SURFACE ACTIVITY BETWEEN ATOMIC SUPPLY AND RECOMBINATION
Problems with full solutions

Conventions. A gas holds atoms X at partial pressure p₁ > 0 and molecules X₂ at partial pressure p₂ > 0, both taken directly above a solid surface. Both gases are ideal, and gas and surface share the temperature T. The gas reaction X₂ ⇌ 2X is frozen, so p₁ and p₂ are independent. Fluxes count particles per area and time and are positive towards the solid: J₁ counts atoms, J₂ counts molecules. The dissociation constant K is the value of p₁²/p₂ at gas equilibrium and has the unit of a pressure. The standard pressure is p°.

PROBLEM 1. The virtual pressure

The adsorbed X has one chemical potential μ_s per atom. Define a > 0 by the statement that X₂ gas at the pressure a² would be in equilibrium with the surface. Find the pressure p₁* of atomic gas that would be in equilibrium with the same surface.

Solution. The ideal gases have the chemical potentials

μ₁ = μ₁° + kT ln(p₁/p°),  μ₂ = μ₂° + kT ln(p₂/p°).

Gas equilibrium means 2μ₁ = μ₂, which gives

K = p° exp[−(2μ₁° − μ₂°)/kT].

The definition of a reads

μ_s = ½[μ₂° + kT ln(a²/p°)].

Equilibrium of the surface with atomic gas requires μ_s = μ₁° + kT ln(p₁*/p°). Equating the two expressions and solving for p₁* gives

p₁*² = p° a² exp[−(2μ₁° − μ₂°)/kT] = K a²,

p₁* = √K a.

The quantity a² is thus a measure of μ_s. It need not equal any pressure present in the gas.

PROBLEM 2. The two exchange rates

An arriving atom is taken up with probability s₁, and an arriving molecule is taken up as two adsorbed atoms with probability s₂. Both probabilities are positive and independent of a and of the impact velocity. Emission of atoms and emission of molecules each depend on T and a alone. An arriving atom does not react directly with an adsorbed one. Find J₁ and J₂, and the ratio r = k₁/(2k₂) of their coefficients.

Solution. Let m be the mass of the atom. For a Maxwell distribution with number density p₁/kT, the flux onto the surface is

∫₀^∞ (p₁/kT) v √(m/2πkT) exp(−mv²/2kT) dv = p₁/√(2πmkT).

The uptake of atoms is therefore k₁p₁ with

k₁ = s₁/√(2πmkT).

The molecule has the mass 2m, so its uptake is k₂p₂ with

k₂ = s₂/√(4πmkT).

The emission follows from detailed balance. If the surface stood in equilibrium with atomic gas, the pressure of that gas would be √K a, and emission would equal the uptake k₁√K a. Emission depends on T and a alone, so it keeps this value when the actual gas has another pressure. The same argument with molecular gas at the pressure a² gives the molecular emission k₂a². Hence

J₁ = k₁(p₁ − √K a),
J₂ = k₂(p₂ − a²).

The ratio of the coefficients is

r = k₁/(2k₂) = s₁/(√2 s₂).

The factor 2 in the definition of r counts the two atoms carried by each molecule. A large k₂ means both fast dissociative uptake and fast recombination, since the same coefficient multiplies p₂ and a².

PROBLEM 3. The stationary surface

The solid takes up no net X, and the amount of adsorbed X is constant in time. Derive the equation for a and solve it.

Solution. Conservation of X atoms requires

J₁ + 2J₂ = 0.

Inserting the fluxes of Problem 2 gives

2k₂a² + k₁√K a = k₁p₁ + 2k₂p₂.

Division by 2k₂ leaves one kinetic parameter:

a² + r√K a = q,  q = p₂ + r p₁.

The left side rises steadily from zero without bound for a ≥ 0, and q is positive. There is therefore one positive root:

a = ½[−r√K + √(r²K + 4q)].

Multiplying and dividing by r√K + √(r²K + 4q) gives the equivalent form

a = 2q/[r√K + √(r²K + 4q)],

which contains no difference of nearly equal numbers.

The condition J₁ + 2J₂ = 0 does not make the two fluxes vanish separately. A surface with J₁ > 0 and J₂ = −J₁/2 is stationary while it turns atoms into molecules.

PROBLEM 4. The two limits

Let a_mol be the value of a at which J₂ vanishes, and a_at the value at which J₁ vanishes. Show that a lies between them, and find how a changes with r at fixed p₁, p₂ and K.

Solution. The fluxes of Problem 2 give

a_mol = √p₂,  a_at = p₁/√K.

With these, the balance of Problem 3 becomes

r√K (a_at − a) = a² − a_mol² = (a − a_mol)(a + a_mol).

Collecting the terms gives a weighted mean:

a = w a_at + (1 − w) a_mol,
w = r√K/(r√K + a + a_mol).

All terms in w are positive, so 0 < w < 1. If a_at and a_mol differ, a lies strictly between them. If they coincide, the gas satisfies p₁² = K p₂ and a equals their common value.

The limits follow from the root. For r → 0, q → p₂ and a → √p₂ = a_mol. For r → ∞, divide the numerator and denominator of the second form by r:

a = 2(p₁ + p₂/r)/[√K + √(K + 4p₁/r + 4p₂/r²)] → p₁/√K = a_at.

Differentiating the balance with respect to r gives

da/dr = (p₁ − √K a)/(2a + r√K) = √K (a_at − a)/(2a + r√K).

If the gas holds more atoms than gas equilibrium allows, then p₁² > K p₂ and a_at > a_mol. In that case a < a_at, and a rises with r. Faster recombination lowers r and draws the surface towards the molecular limit.

PROBLEM 5. A case with both channels active

A model gas has p₁ = 4 Pa and p₂ = 1 Pa, with the assumed values K = 4 Pa and r = 0.5. Find a² and the weight w.

Solution. The right side of the balance is q = p₂ + r p₁ = 3 Pa. The root is

a = 1.303 Pa^½,  a² = 1.697 Pa.

The molecular limit is a_mol² = 1 Pa, and the atomic limit is a_at² = p₁²/K = 4 Pa. The result lies between them, as Problem 4 requires. The weight of the atomic limit is w = 0.303.

The mean is taken over a, not over a². Applying the same weights to the squares would give 1.908 Pa, which exceeds the correct a².

The virtual pressure a² rises steadily with r, from close to the molecular limit to close to the atomic limit. The curve is the root of the balance for the same model gas, with p₁ = 4 Pa, p₂ = 1 Pa and K = 4 Pa held fixed, and the horizontal lines mark the two limits.

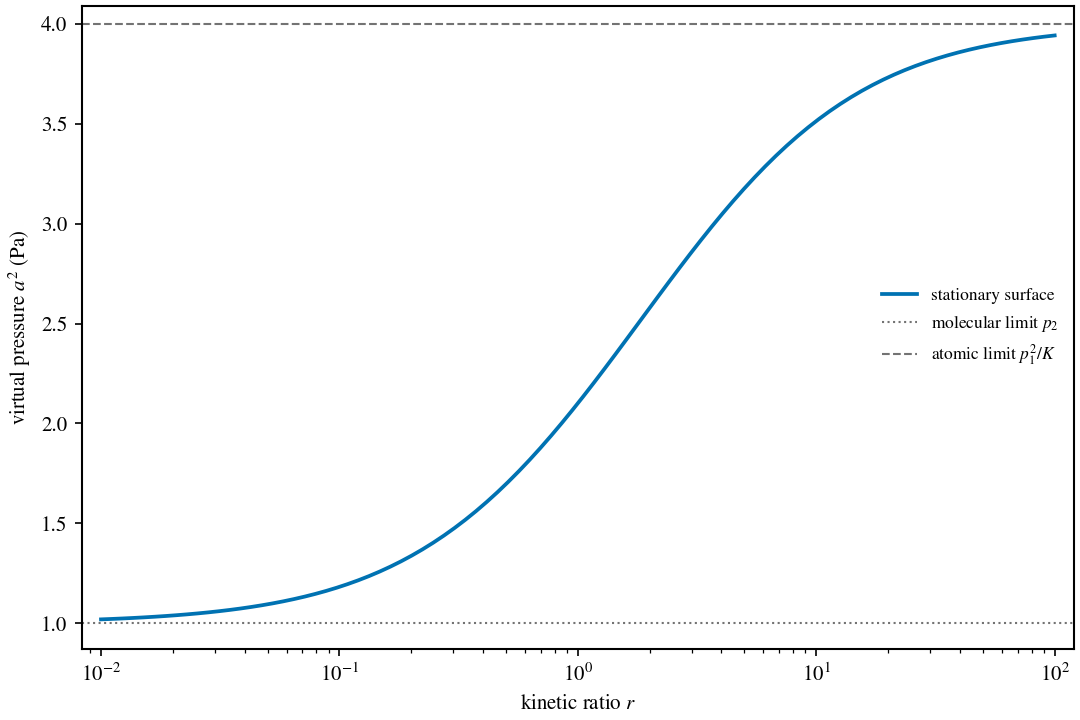

PROBLEM 6. Rapid recombination

Recombination is called rapid here if ε = r√(K/q) is much smaller than 1. Find a² in this case, with a bound on the error.

Solution. Write a = y√q. The balance becomes

y² + εy = 1,  y = √(1 + ε²/4) − ε/2.

Since ε and y are positive, y² < 1 and hence y < 1. Then 1 − y² = εy gives

0 < 1 − a²/q < ε.

To first order in ε, a²/q = 1 − ε. For rapid recombination the surface activity is therefore

a² ≈ q = p₂ + r p₁ = p₂ + s₁p₁/(√2 s₂),

and the relative error of this a² is set by the bound above.

The constant K has dropped out of the leading term. Its place in the balance is the re-emission of atoms, k₁√K a, and this term is small compared with the total supply k₁p₁ + 2k₂p₂. If p₁² > K p₂, then a > a_mol by Problem 4, and the surface loses its net uptake of atoms as molecules. The excess a² − p₂ = r(p₁ − √K a) is the driving pressure for this desorption.

Rapid recombination in this sense does not imply a² ≈ p₂. That further step requires r p₁ to be much smaller than p₂.

PROBLEM 7. Direction and dissipation

Find the Gibbs energy D dissipated per area and time at the stationary surface, with T, p₁ and p₂ held fixed. Show that D is not negative.

Solution. The two uptake steps dissipate

D = J₁(μ₁ − μ_s) + J₂(μ₂ − 2μ_s).

Problem 1 gives the two differences:

μ₁ − μ_s = kT ln[p₁/(√K a)] = kT ln(a_at/a),
μ₂ − 2μ_s = kT ln(p₂/a²) = −2kT ln(a/a_mol).

With J₂ = −J₁/2 the sum is

D = J₁kT [ln(a_at/a) + ln(a/a_mol)] = J₁kT ln(a_at/a_mol).

The flux is J₁ = k₁√K (a_at − a). By Problem 4 it has the same sign as a_at − a_mol, and so has the logarithm. Hence D > 0 if the limits differ, and D = 0 if they coincide. For a_at > a_mol atoms enter and molecules leave. For a_at < a_mol the surface dissociates molecules and emits atoms.

The surface activity a enters D through J₁ alone. The Gibbs energy spent per atom is fixed by the gas.

PROBLEM 8. Hydrogen atoms on a palladium contact film

A palladium contact film on a substrate impermeable to hydrogen faces an activated hydrogen gas at 500 K, with p₁ = 1 Pa of H and p₂ = 10 Pa of H₂. The film is treated as a model surface that obeys the premises of Problems 1 to 3. The assumed parameters are K = 5 × 10⁻³⁶ Pa for the gas, s₁ = 0.5 for H and s₂ = 0.1 for H₂. The atomic mass is 1.008 amu. The results below belong to this model.

(a) Find the virtual H₂ pressure a² and compare it with both limits.
(b) Find the atom flux, the molecule flux and the dissipation.
(c) Find how much the atoms raise the concentration of dissolved hydrogen.
(d) Repeat (a) and (c) for the assumed smaller values s₂ = 0.001 and s₂ = 10⁻⁵.
(e) Find the s₂ at which a would reach half of the atomic limit.

Solution.

(a) In the stationary state the impermeable substrate lets no hydrogen through, so the film has no net uptake and Problem 3 applies. The kinetic ratio is

r = s₁/(√2 s₂) = 3.54.

The root gives

a² = 13.5 Pa.

The parameter of Problem 6 is ε = 2.1 × 10⁻¹⁸, so recombination is rapid and a² = p₂ + r p₁ holds within this relative error. The molecular limit is a_mol² = 10 Pa. The atomic limit is a_at² = p₁²/K = 2.00 × 10³⁵ Pa, a formal measure of the chemical potential of the atomic gas. The surface lies between the limits and close to the molecular one. Its virtual pressure nevertheless exceeds the total gas pressure of 11 Pa.

(b) The net atom flux into the surface is

J₁ = k₁(p₁ − √K a) = 5.87 × 10¹⁸ cm⁻² s⁻¹.

Molecules leave at half this rate, −J₂ = 2.93 × 10¹⁸ cm⁻² s⁻¹. The ratio of emitted to absorbed atoms is √K a/p₁ = 8.2 × 10⁻¹⁸, so the atoms taken up leave almost entirely as H₂. The dissipation is

D = J₁kT ln[p₁/√(K p₂)] = 1.60 W cm⁻².

(c) Let the dissolved hydrogen be a dilute ideal solution of atoms with concentration c, so that its chemical potential is a constant plus kT ln c. With no flux in the film, this potential equals μ_s throughout the film. Since μ_s is a constant plus kT ln a, c is proportional to a, which is Sieverts' law with a² as the pressure. Relative to the same H₂ pressure without atoms, the concentration rises by the factor

c/c_mol = a/√p₂ = 1.16.

(d) The same formulas, with the dilute solution retained, give:

s₂ = 0.1:  r = 3.54,  a² = 13.5 Pa,  c/c_mol = 1.16
s₂ = 0.001:  r = 354,  a² = 364 Pa,  c/c_mol = 6.03
s₂ = 10⁻⁵:  r = 3.54 × 10⁴,  a² = 3.54 × 10⁴ Pa,  c/c_mol = 59.5

The largest ε of the three cases is 4.2 × 10⁻¹⁶, so all three meet the condition of Problem 6. Slower recombination raises the surface activity, in agreement with the sign of da/dr in Problem 4.

(e) Set a = a_at/2 in the balance, written as a² − p₂ = r(p₁ − √K a). The bracket becomes p₁/2, and

r = 2[(p₁²/K)/4 − p₂]/p₁,  s₂ = s₁/(√2 r) = 3.5 × 10⁻³⁶.

In this model the atomic limit p₁/√K governs the surface when s₂ is of this order or smaller. At the assumed s₂ = 0.1 the activity follows from the competition between atomic supply and molecular desorption:

a² = p₂ + s₁p₁/(√2 s₂), within the relative error ε.